# In-plane distortion of a stressed wafer held flat on a frictionless chuck

## Problem

A silicon nitride film of thickness $t$ = 200 nm covers the front face of a GaAs wafer of thickness $h$ = 625 µm and radius $R$ = 50 mm. The film is uniform and carries an equal biaxial stress $S$. A first pattern was exposed on the bare wafer while it was held flat. After deposition the wafer is again held flat, on a chuck without friction, for the second exposure.

1. Find the in-plane strain of the front surface in the flat state.
2. Compare it with the surface strain of the free, bowed wafer.
3. Express it through the curvature $K$ of the free wafer.
4. Evaluate the displacement of the first pattern at the rim.

The wafer is modelled as an isotropic plate with assumed Young's modulus $E$ = 85 GPa and assumed Poisson ratio $\nu$ = 0.3. The film has an assumed tensile stress $S$ = 0.3 GPa and an assumed biaxial modulus $B_f$ = 250 GPa. The numerical answers therefore belong to this model.

## Conventions

The coordinate $z$ is measured from the mid-plane of the wafer and points towards the film, so the film-side surface of the wafer is $z=h/2$. Tensile stress and extension are positive. Strains are measured from the bare, unstressed, flat wafer. The curvature $K$ is positive when the film side is concave: the free wafer then has the height profile $w(r)=Kr^2/2$, with $r$ the distance from the centre.

The radial displacement in a thin plate with this profile is

$$u_r(r,z)=e\,r-z\frac{dw}{dr}=(e-Kz)\,r ,$$

where $e$ is the mid-plane strain. The radial strain $\partial u_r/\partial r$ and the circumferential strain $u_r/r$ are equal:

$$\varepsilon(z)=e-Kz. \qquad (1)$$

With zero stress through the thickness, Hooke's law for equal in-plane strains reads $\varepsilon=(\sigma-\nu\sigma)/E$. Hence

$$\sigma=B\varepsilon,\qquad B=\frac{E}{1-\nu}. \qquad (2)$$

## Route 1: balance of forces and moments

### Step 1. The in-plane force vanishes

Let $N_r$ and $N_\theta$ be the radial and circumferential forces per unit length, summed over wafer and film. If the chuck exerts a radial traction $\tau_r$ on the back face, radial equilibrium requires

$$\frac{dN_r}{dr}+\frac{N_r-N_\theta}{r}+\tau_r=0 .$$

Without friction $\tau_r=0$. The uniform strain state (1) has $N_r=N_\theta=N$ with $N$ independent of $r$, so the equation is satisfied. The rim is free of radial force, which fixes $N=0$ over the whole wafer.

This argument covers both states. A free wafer has no traction on its back face, and a frictionless chuck exerts normal forces, which have no in-plane component.

The film contributes $St$ to $N$. The wafer contributes the integral of its stress, so

$$\int_{-h/2}^{h/2}B(e-Kz)\,dz+St=0 .$$

The term in $z$ is odd and integrates to zero. What remains is $Bhe+St=0$, or

$$e=-\frac{St}{Bh}. \qquad (3)$$

The curvature has dropped out: the mid-plane strain is the same in the free and the flat state.

### Step 2. The free wafer bends

The free wafer carries no external moment. Its internal moment per unit length about the mid-plane must vanish. The thin film acts at $z=h/2$, which gives

$$\int_{-h/2}^{h/2}B(e-Kz)z\,dz+St\,\frac h2=0 .$$

Now the term in $e$ is odd and vanishes. Since $\int_{-h/2}^{h/2} z^2dz=h^3/12$,

$$-\frac{BKh^3}{12}+\frac{Sth}{2}=0,\qquad K=\frac{6St}{Bh^2}. \qquad (4)$$

This is the Stoney curvature. It is positive for a tensile film, whose side becomes concave.

### Step 3. Surface strain of the free wafer

Setting $z=h/2$ in (1) and using (3) and (4) gives

$$\varepsilon_{\rm free}=e-\frac{Kh}{2}=-\frac{St}{Bh}-\frac{3St}{Bh}=-\frac{4St}{Bh}. \qquad (5)$$

One part of the four comes from uniform contraction and three parts come from bending.

### Step 4. Surface strain of the flat wafer

The chuck sets the curvature to zero. Equation (1) then gives the same strain at every depth, and (3) supplies its value:

$$\boxed{\varepsilon_{\rm flat}=-\frac{St}{Bh}=-\frac{(1-\nu)St}{Eh}} \qquad (6)$$

Division by (5) and comparison with (4) yield

$$\varepsilon_{\rm flat}=\frac{\varepsilon_{\rm free}}{4}=-\frac{Kh}{6}. \qquad (7)$$

Here $K$ is the curvature of the wafer before it is chucked.

Flattening does not remove the internal moment of the film. The uniform wafer stress has no moment about the mid-plane, so the moment $Sth/2$ per unit length is left over. The chuck balances it with a couple of opposed normal forces at the rim. These forces do not alter $N=0$.

### Step 5. The meaning of the length $h/6$

In the free wafer the strain (1) vanishes at

$$z_0=\frac eK=-\frac h6 .$$

This neutral plane lies below the mid-plane by $h/6$. The mid-plane strain is therefore the curvature times this distance, with a negative sign for a tensile film. Flattening removes the strain that varies with depth and leaves this mid-plane value.

The strains in units of $St/(Bh)$ are:

| Position in the wafer | Free | Held flat |
|---|---|---|
| Film-side surface, $z=h/2$ | $-4$ | $-1$ |
| Mid-plane, $z=0$ | $-1$ | $-1$ |
| Back surface, $z=-h/2$ | $+2$ | $-1$ |

On chucking, the film-side surface extends by $3St/(Bh)$ and the back surface contracts by the same amount.

The strain profiles of the free and the flat wafer cross at the mid-plane, where chucking leaves the strain unchanged. Both are plotted against $z/h$ for a thin tensile film, in units of $St/(Bh)$, so that they hold for any values of the model parameters. The free profile passes through zero at the neutral plane $z=-h/6$, while the flat wafer is contracted equally at every depth.

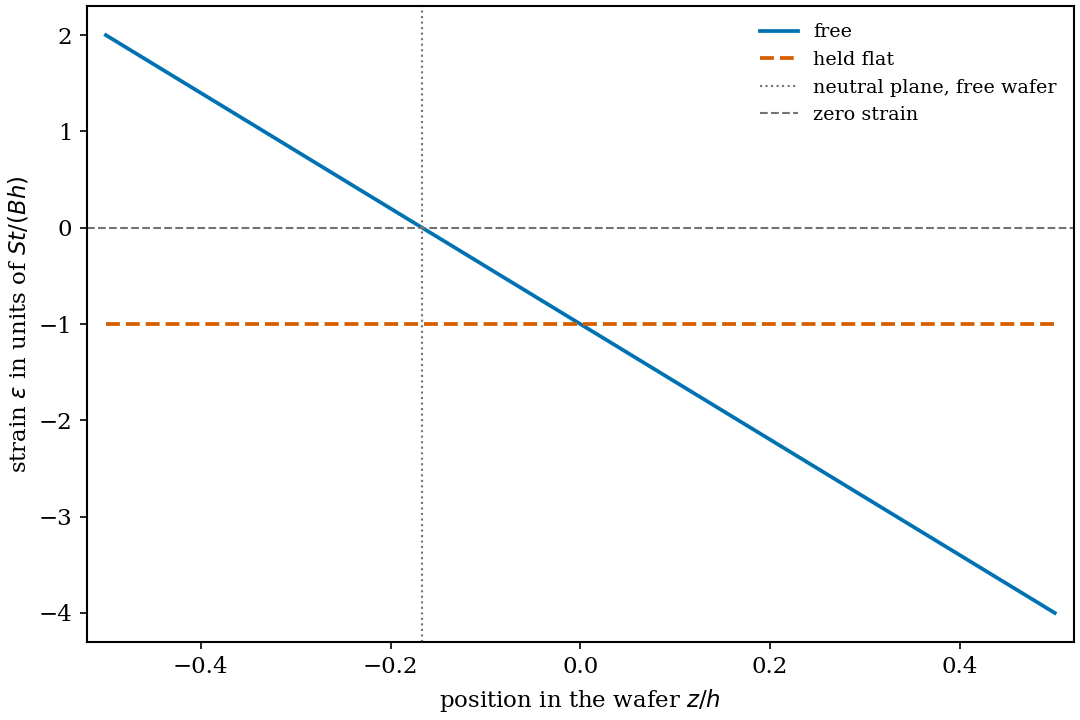

## Route 2: minimum of the elastic energy

### Step 1. Energy of wafer and film

This route starts from the misfit between film and wafer and uses no balance of forces or moments. Let $\varepsilon_m$ be the elastic strain of the film when the wafer beneath it is undeformed. The film stress in that reference state is $S_0=B_f\varepsilon_m$.

For equal biaxial strain the energy per unit volume is the sum of two equal contributions, $\tfrac12\sigma\varepsilon+\tfrac12\sigma\varepsilon=B\varepsilon^2$. The wafer energy per unit area follows from (1):

$$\int_{-h/2}^{h/2}B(e-Kz)^2dz=Bhe^2+\frac{Bh^3K^2}{12}.$$

The thin film follows the surface of the wafer, so its elastic strain is

$$q=\varepsilon_m+e-\frac{Kh}{2}.$$

The total energy per unit area is

$$U(e,K)=Bhe^2+\frac{Bh^3K^2}{12}+B_ft\,q^2. \qquad (8)$$

It is a sum of squares with positive coefficients. A stationary point is therefore a minimum, both for free $K$ and for $K$ held at zero. The ratio of the stiffness of the film to that of the wafer is written

$$\beta=\frac{B_ft}{Bh}.$$

### Step 2. The flat wafer

The chuck imposes $K=0$. A change of $e$ slides the back face along the chuck. The contact forces are normal to this motion and do no work, so the energy to be minimised is

$$U(e,0)=Bhe^2+B_ft(\varepsilon_m+e)^2 .$$

Its derivative vanishes when $Bhe+B_ft(\varepsilon_m+e)=0$. Hence

$$\varepsilon_{\rm flat}=-\frac{\beta\varepsilon_m}{1+\beta}. \qquad (9)$$

Because $\beta\varepsilon_m=S_0t/(Bh)$, this becomes

$$\varepsilon_{\rm flat}=-\frac{S_0t}{Bh}\,\frac{1}{1+\beta}\;\longrightarrow\;-\frac{S_0t}{Bh}\qquad(\beta\to0),$$

where the arrow denotes the leading term. This is result (6), found without first calculating the bowed shape.

### Step 3. The free wafer

No external force does work on the free wafer, and both variables may change. Since $\partial q/\partial e=1$ and $\partial q/\partial K=-h/2$, the two conditions are

$$\frac{\partial U}{\partial e}=2Bhe+2B_ftq=0,$$

$$\frac{\partial U}{\partial K}=\frac{Bh^3K}{6}-B_fthq=0 .$$

They give

$$e=-\beta q,\qquad K=\frac{6\beta q}{h}.$$

The surface strain is then $e-Kh/2=-4\beta q$. The definition of $q$ closes the calculation:

$$q=\varepsilon_m-4\beta q,\qquad q=\frac{\varepsilon_m}{1+4\beta}.$$

It follows that

$$\varepsilon_{\rm free}=-\frac{4\beta\varepsilon_m}{1+4\beta},\qquad K=\frac{6\beta\varepsilon_m}{h(1+4\beta)}. \qquad (10)$$

### Step 4. The ratio and the curvature relation

From (9) and (10),

$$\frac{\varepsilon_{\rm flat}}{\varepsilon_{\rm free}}=\frac{1+4\beta}{4(1+\beta)}\;\longrightarrow\;\frac14\qquad(\beta\to0), \qquad (11)$$

$$\frac{\varepsilon_{\rm flat}}{-Kh/6}=\frac{1+4\beta}{1+\beta}\;\longrightarrow\;1\qquad(\beta\to0).$$

Both parts of (7) are recovered.

The same solution shows why one symbol $S$ suffices in Route 1. The film stress is $S_0/(1+\beta)$ in the flat state and $S_0/(1+4\beta)$ in the free state. Both tend to $S_0$ as $\beta\to0$, so $S=S_0$ at leading order.

## Numerical answer for the model

The biaxial modulus of the wafer is $B$ = 121 GPa. Equations (4) to (6) give:

| Quantity | Value |
|---|---|
| Free curvature $K$ | 0.00759 m$^{-1}$ |
| Free surface strain $\varepsilon_{\rm free}$ | −3.16 × 10⁻⁶ |
| Flat surface strain $\varepsilon_{\rm flat}$ | −7.91 × 10⁻⁷ |
| Stiffness ratio $\beta$ | 6.59 × 10⁻⁴ |

With these values the strain ratio (11) is 0.2505, compared with the limiting value $1/4$.

Take the wafer centre as fixed. A mark of the first pattern at radius $r$ is displaced in the flat state by

$$u(r)=\varepsilon_{\rm flat}\,r=-\frac{Kh}{6}\,r .$$

At the rim this is −39.5 nm; the negative sign means a displacement towards the centre. Using the free surface strain instead would give −158 nm, four times the leading-order result.

The displacement can also be written through the bow. The height of the rim above the centre of the free wafer is $b=KR^2/2$, so

$$u(R)=-\frac{hb}{3R}. \qquad (12)$$

For the model $b$ = 9.49 µm, which is less than the wafer thickness.

The displacement is proportional to $r$ and directed along the radius. It is a change of scale, equal in both in-plane directions. If the second pattern is printed with its scale changed by the fraction $m$, the remaining displacement of the first pattern relative to the second is $(\varepsilon_{\rm flat}-m)r$. The choice $m=\varepsilon_{\rm flat}$ makes it zero at every radius.

## What each route assumes

**Both routes** assume the following.

- The wafer is a linear elastic, isotropic plate of uniform thickness. Its deflection is small enough for the linear strain (1), and stress through the thickness is set to zero. Any strain produced by the clamping pressure itself is therefore outside $\varepsilon_{\rm flat}$.
- The film is uniform, covers one face and adheres to it. Its stress is equal in all in-plane directions.
- The free wafer carries no external load, including its weight.
- The chuck is flat, holds the wafer at $K=0$ and exerts normal forces alone.

The condition of one covered face is essential to the curvature relation. If an identical film covers the back as well, the two film moments cancel and $K=0$. The force balance becomes $Bhe+2St=0$, so the flat strain is $-2St/(Bh)$ although the wafer has no bow.

**Route 1** assumes that the rim is free of radial force and that the film stress $S$ is known. It takes this stress to be the same before and after chucking, and it places the film force at $z=h/2$. Friction enters this route through $\tau_r$: if $\tau_r\neq0$, the state $N_r=N_\theta=0$ no longer satisfies radial equilibrium, and (3) loses its basis.

**Route 2** assumes that the film is linear elastic with modulus $B_f$ and that its misfit strain $\varepsilon_m$ is fixed. The film stress may then change during chucking. Friction is excluded through the work: a tangential force would do work when the back face slides, and (8) alone would no longer determine $e$.

Route 2 also assigns the surface strain to the whole film. If the strain is instead allowed to vary across the film, the energy of the free wafer contains

$$\int_{h/2}^{h/2+t}B_f(\varepsilon_m+e-Kz)^2dz$$

in place of $B_ftq^2$. Minimising this fuller energy and letting $t/h\to0$ at fixed $B_f/B$ again gives $\varepsilon_{\rm flat}/\varepsilon_{\rm free}\to1/4$. The results (6) and (7) are thus the leading terms for a thin film under the stated premises.